COULOMB DISPLACEMENT DAMAGE BY NONRELATIVISTIC PROTONS

1. Result and conventions

A proton of mass M₁ and kinetic energy E = M₁v²/2 crosses a solid. Its target atoms have nuclear charge number Z₂ and mass M₂, and they are at rest before the collision. SI units are used. The repulsive potential energy at separation r is

V(r) = g/r, with g = Z₂e²/(4πε₀).

The charge is that of the bare nucleus and ε₀ is the vacuum permittivity, so the interaction is unscreened.

Let T be the kinetic energy that a collision gives to the target atom. An atom counts as displaced if T is at least the displacement energy E_d, a sharp threshold. The displacement energy deposited is defined here as the full initial kinetic energy of the displaced primary atoms. Neither the energy spent on leaving the site nor the later electronic loss of the recoil is subtracted.

With dσ/dT the cross section per unit recoil energy, the deposited energy per path length and per unit density of target atoms is

S(E) = ∫ T (dσ/dT) dT, from T = E_d to T = T_max.

S has the dimension energy times area. The law to be derived is

S(E) = π g² (M₁/M₂) (1/E) ln(T_max/E_d),   (1)

T_max = 4M₁M₂E/(M₁ + M₂)²,   (2)

for T_max > E_d, and S = 0 for T_max ≤ E_d. Since g² is proportional to Z₂², the dependence on target and energy is (Z₂²/M₂)(1/E) ln(T_max/E_d).

In a compound, sublattice i has atom density n_i, charge number Z_i, mass M_i and displacement energy E_d,i. Collisions with different atoms are taken as separate events. Their deposited energies then add, and the energy per path length is

D(E) = Σ_i n_i S_i(E).   (3)

Each term carries its own T_max and its own threshold.

2. Kinematics shared by both routes

Let w be the velocity of the proton relative to the target atom, and let μ = M₁M₂/(M₁ + M₂) be the reduced mass. Before the collision w = v n, where n is a unit vector. After an elastic collision w′ = v n′, with the same magnitude, because the energy of relative motion is conserved and the potential vanishes at large separation. The angle between n and n′ is the scattering angle θ in the centre-of-mass frame.

The centre of mass moves with the constant velocity M₁v n/(M₁ + M₂). The final velocity of the target atom is this velocity minus M₁w′/(M₁ + M₂). Its final momentum is therefore

p = μv (n − n′).

Since |n − n′| = 2 sin(θ/2), the recoil energy is

T = p²/(2M₂) = (2μ²v²/M₂) sin²(θ/2) = T_max sin²(θ/2).   (4)

The largest value occurs at θ = π. Inserting μ and v² = 2E/M₁ into 2μ²v²/M₂ gives equation (2).

What remains is the frequency of each recoil energy. The first route obtains it from classical orbits, the second from a stationary solution of the Schrödinger equation.

3. First route: classical orbits and impact parameters

Deflection of one proton

Let r be the position of the proton relative to the target atom, r̂ its unit vector, and b > 0 the impact parameter. The force is central, so the motion stays in a plane and angular momentum is conserved. Let φ be the polar angle of r, counted so that it grows during the motion. Then

r² dφ/dt = v b.

Newton's equation for the relative motion is

dw/dt = g r̂/(μr²).

Dividing it by dφ/dt removes both time and distance:

dw/dφ = [g/(μvb)] r̂(φ).

The relative velocity thus changes at a constant rate per unit polar angle, along the current direction r̂. Integration over the whole encounter gives

w′ − w = [g/(μvb)] ∫ r̂ dφ.   (5)

Long before the collision the proton lies in the direction −n, and long after it lies in the direction n′. A repulsive orbit sweeps the angle π − θ between these directions. The integral of a unit vector over an arc of angle α has length 2 sin(α/2). With α = π − θ this length is 2 cos(θ/2).

The left side of equation (5) has length 2v sin(θ/2). Equating the two lengths,

2v sin(θ/2) = [g/(μvb)] 2 cos(θ/2),

tan(θ/2) = b₀/b, with b₀ = g/(μv²).   (6)

Recoil energy as a function of impact parameter

From equation (6), sin²(θ/2) = b₀²/(b₀² + b²). Equation (4) becomes

T(b) = T_max/(1 + b²/b₀²).   (7)

T falls steadily as b grows. The condition T ≥ E_d is therefore the same as b ≤ b_d, where

b_d² = b₀² (T_max/E_d − 1).

This radius is real and positive for T_max > E_d. For T_max < E_d no impact parameter gives a displacement, and at equality the displacing disc has zero area.

Sum over target atoms

Let the target atoms be distributed at random over the area transverse to the path, with density n_a. On a path element dx the expected number of atoms with impact parameter between b and b + db is n_a 2πb db dx. The deposited energy per path length, divided by n_a, is

S = ∫ T(b) 2πb db, from b = 0 to b = b_d.

Insert equation (7) and set q = b²/b₀², so that 2πb db = πb₀² dq:

S = πb₀²T_max ∫ dq/(1 + q), from q = 0 to q = T_max/E_d − 1.

The integral is ln(T_max/E_d). The prefactor follows from b₀ = g/(μv²) and T_max = 2μ²v²/M₂:

b₀²T_max = [g²/(μ²v⁴)] (2μ²v²/M₂) = 2g²/(M₂v²) = g²M₁/(M₂E).

The reduced mass has cancelled. Hence

S = π g² (M₁/M₂) (1/E) ln(T_max/E_d),

which is equation (1). Summation over the sublattices, each with its own density, gives equation (3).

4. Second route: Coulomb wave and scattered flux

Reduction of the wave equation

Here the relative motion is described by a stationary wave ψ with wave number k = μv/ħ. Take the z axis along n. With

η = g/(ħv),

the Schrödinger equation for energy ħ²k²/(2μ) reads

(∇² + k² − 2ηk/r) ψ = 0.   (8)

Try ψ = exp(ikz) f(s), with s = r − z. The derivatives of s are

∂s/∂z = −s/r, |∇s|² = 2s/r, ∇²s = 2/r.

With primes on f for derivatives with respect to s, they give

∇²ψ = exp(ikz) [−k²f − (2iks/r) f′ + (2s/r) f″ + (2/r) f′].

In equation (8) the terms in k²f cancel. Multiplication by r/2 leaves an ordinary differential equation:

s f″ + (1 − iks) f′ − ηk f = 0.   (9)

In the variable iks this is Kummer's equation with parameters −iη and 1. The solution regular at s = 0 is, up to a constant factor,

f(s) = ₁F₁(−iη; 1; iks).

No expansion in η has been made.

Incident and scattered waves

Fix an angle θ > 0 and let r grow. Then s = r(1 − cos θ) = 2r sin²(θ/2) also grows. The known large-argument form of Kummer's function is a sum of two branches:

f ≈ exp(πη/2) [ (ks)^(iη)/Γ(1 + iη) − i exp(iks) (ks)^(−1−iη)/Γ(−iη) ].

Each branch is multiplied by a factor 1 + O(1/(ks)). After multiplication by exp(ikz), the first branch carries the phase exp(ikz) of the incident wave. Its corrections carry the same phase and belong to the incident wave too. The second branch carries exp(ikz + iks) = exp(ikr) and is the outgoing scattered wave.

The factors (ks)^(±iη) have modulus 1. Their phases vary as η ln(ks), and the gradient of this phase falls as 1/r at fixed θ. At large r both waves therefore have local speed ħk/μ. A collimated incident packet leaves the detector directions θ > 0 free of the incident wave, so the scattered flux can be counted alone.

Because Γ(1 − iη) = −iη Γ(−iη), and because Γ(1 − iη) and Γ(1 + iη) are complex conjugates,

|Γ(1 + iη)|/|Γ(−iη)| = η.

The modulus of the scattered wave relative to the incident wave is thus

η/(ks) = η/[2kr sin²(θ/2)].

The scattered flux through r²dΩ, divided by the incident flux density, is the cross section:

dσ/dΩ = η²/[4k² sin⁴(θ/2)].

Let E_c = μv²/2 be the energy of relative motion. Then η/k = g/(μv²) = g/(2E_c), and

dσ/dΩ = g²/[16E_c² sin⁴(θ/2)].   (10)

Planck's constant has cancelled.

Energy-weighted cross section

Set y = sin²(θ/2). Integration over azimuth gives dΩ = 2π sin θ dθ = 4π dy. By equation (4), T = T_max y, and the displacement condition is y ≥ E_d/T_max. This lower limit is positive, so the forward direction, where s does not grow with r, is outside the integral. Then

S = ∫ T (dσ/dΩ) dΩ = [πg²T_max/(4E_c²)] ∫ dy/y, from y = E_d/T_max to y = 1.

The integral is ln(T_max/E_d). The prefactor contains

T_max/(4E_c²) = (2μ²v²/M₂)/(μ²v⁴) = 2/(M₂v²) = M₁/(M₂E).

Therefore

S = π g² (M₁/M₂) (1/E) ln(T_max/E_d).

This is equation (1) again, obtained without an orbit or an impact parameter. Multiplication by n_i and summation over separate scattering events give equation (3).

5. What each route assumes

Both routes share these premises:

• The motion is nonrelativistic and the collision is elastic.
• The interaction is the unscreened Coulomb repulsion of two point charges. Nuclear forces are left out.
• The target atom is free and at rest. The solid enters through the atom densities and the thresholds E_d,i.
• Each collision is a separate two-body event, and E is held fixed over the path element considered.
• The deposited energy is the full recoil energy above a sharp threshold.

The first route further assumes:

• The relative motion follows Newton's equation along a definite orbit.
• The target atoms are distributed at random across the path, so that impact parameters are weighted by 2πb db. Motion steered along rows or planes of a crystal is excluded by this premise.

The second route further assumes:

• The relative motion obeys the Schrödinger equation with a spin-independent potential, and proton and target nucleus are distinguishable.
• The incident packet is collimated and broad enough to be represented by a single wave number and a uniform incident flux.
• Waves scattered by different atoms are added in intensity, without interference.

The second route does not require η to be small or large. The first uses no wave property at all. Their agreement rests on the Coulomb potential: for it, the classical b₀² and the wave expression η²/k² are the same area, g²/(μ²v⁴).

6. Application to 2 MeV protons in a gallium oxide model

Consider a thin drift layer with the composition of β-Ga₂O₃, crossed by protons of E = 2 MeV. Each sublattice is given one atomic mass: 69.723 amu for Ga and 15.999 amu for O. The charge numbers are 31 and 8. The model uses an assumed density of 2 × 10²² formula units per cm³ and assumed displacement energies of 25 eV for Ga and 30 eV for O. Both O and Ga sites are treated as single classes. The numbers below that depend on these parameters are results of the model.

Equation (2) gives the largest recoil energies:

Ga: T_max = 112 keV
O: T_max = 446 keV

The logarithms ln(T_max/E_d) are 8.41 for Ga and 9.61 for O. Equation (1) then gives, per atom,

Ga: S = 3.80 × 10⁻⁴ eV nm²
O: S = 1.26 × 10⁻⁴ eV nm²

The ratio of the factors Z₂²/M₂, Ga to O, is 3.45. The ratio of the S values is 3.02. It is smaller because the oxygen logarithm is larger.

A formula unit contains two Ga and three O atoms. The two sublattice contributions to equation (3) are

Ga: n S = 0.0152 eV/nm
O: n S = 0.00756 eV/nm

Their sum is D = 0.0228 eV/nm. Gallium supplies 66.8 percent of it, although it makes up two fifths of the atoms.

For a proton fluence Φ at normal incidence, the deposited displacement energy per volume is ΦD, provided that E stays fixed across the layer. With Φ = 10¹² cm⁻² the model gives 2.28 × 10¹⁷ eV/cm³.

The parameter η of the second route is 3.46 for Ga and 0.894 for O. The Ga value exceeds 1, so a derivation that rested on small η would not have its premise met here. The Coulomb wave used above needs no such premise.

7. Consequences for recoil and proton spectra

Equation (7) gives the area for recoils above T as πb² = πb₀²(T_max/T − 1). Its negative derivative is

dσ/dT = πb₀²T_max/T² = π g² (M₁/M₂)/(E T²).   (11)

The energy deposited by recoils between T_a and T_b is therefore proportional to ln(T_b/T_a). Equal ratios of recoil energy contribute equally, from the threshold up to T_max.

The mean energy of a displaced primary atom is the integral of T dσ divided by the integral of dσ, both from E_d to T_max:

⟨T⟩ = E_d T_max ln(T_max/E_d)/(T_max − E_d).

For the Ga sublattice of the model it is 210 eV. This is far below T_max because the number of recoils falls as 1/T².

The share of the deposited energy rises as a straight line on the logarithmic axis of recoil energy, while the share of displaced atoms rises mostly near the threshold. Both shares count the Ga recoils from E_d up to T, for E = 2 MeV and E_d = 25 eV. Recoils below ⟨T⟩ make up 88 percent of the displaced Ga atoms but carry only 25 percent of the energy.

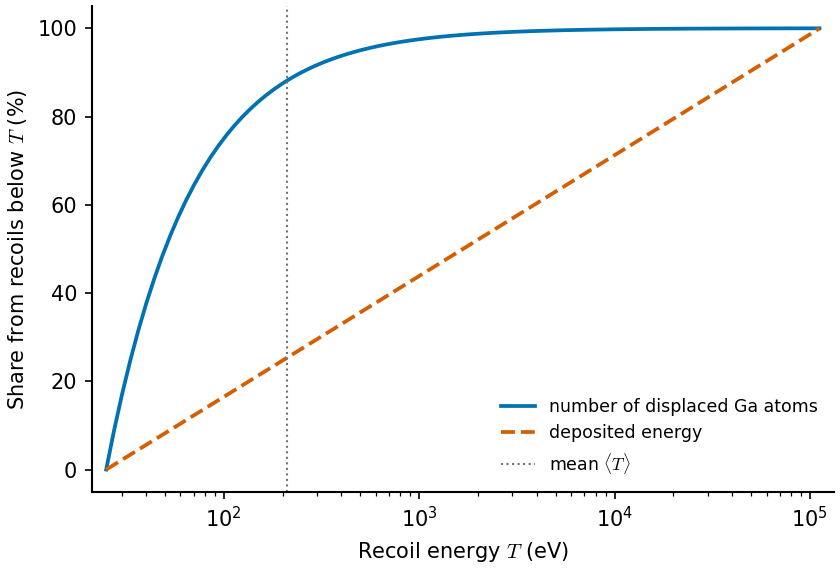

At fixed target, T_max is proportional to E. Differentiation of equation (1) gives

d ln S/d ln E = −1 + 1/ln(T_max/E_d).   (12)

The logarithm makes the fall with energy slower than 1/E. For Ga at 2 MeV the exponent is −0.881. Setting equation (12) to zero places the maximum of S at T_max = e E_d, where e is the base of natural logarithms. Below that point S falls to zero at T_max = E_d.

Doubling the proton energy adds ln 2 to each logarithm and halves each prefactor. For the complete compound,

D(2E)/D(E) = (1/2) [1 + ln 2 Σ_i (n_iS_i/L_i)/D(E)], with L_i = ln(T_max,i/E_d,i) at energy E.

For the model this ratio is 0.540 between 2 MeV and 4 MeV.

A space-proton spectrum can be treated as a sum of such energies. Let Φ_E(E) dE be the normally incident fluence between E and E + dE. If all its protons satisfy the premises of section 5 and keep their energies across the layer, the deposited energy per volume is

U = ∫ Φ_E(E) Σ_i n_iS_i(E) dE.

Each sublattice term starts at its own proton threshold, E = E_d,i (M₁ + M_i)²/(4M₁M_i), which is equation (2) solved for T_max = E_d,i.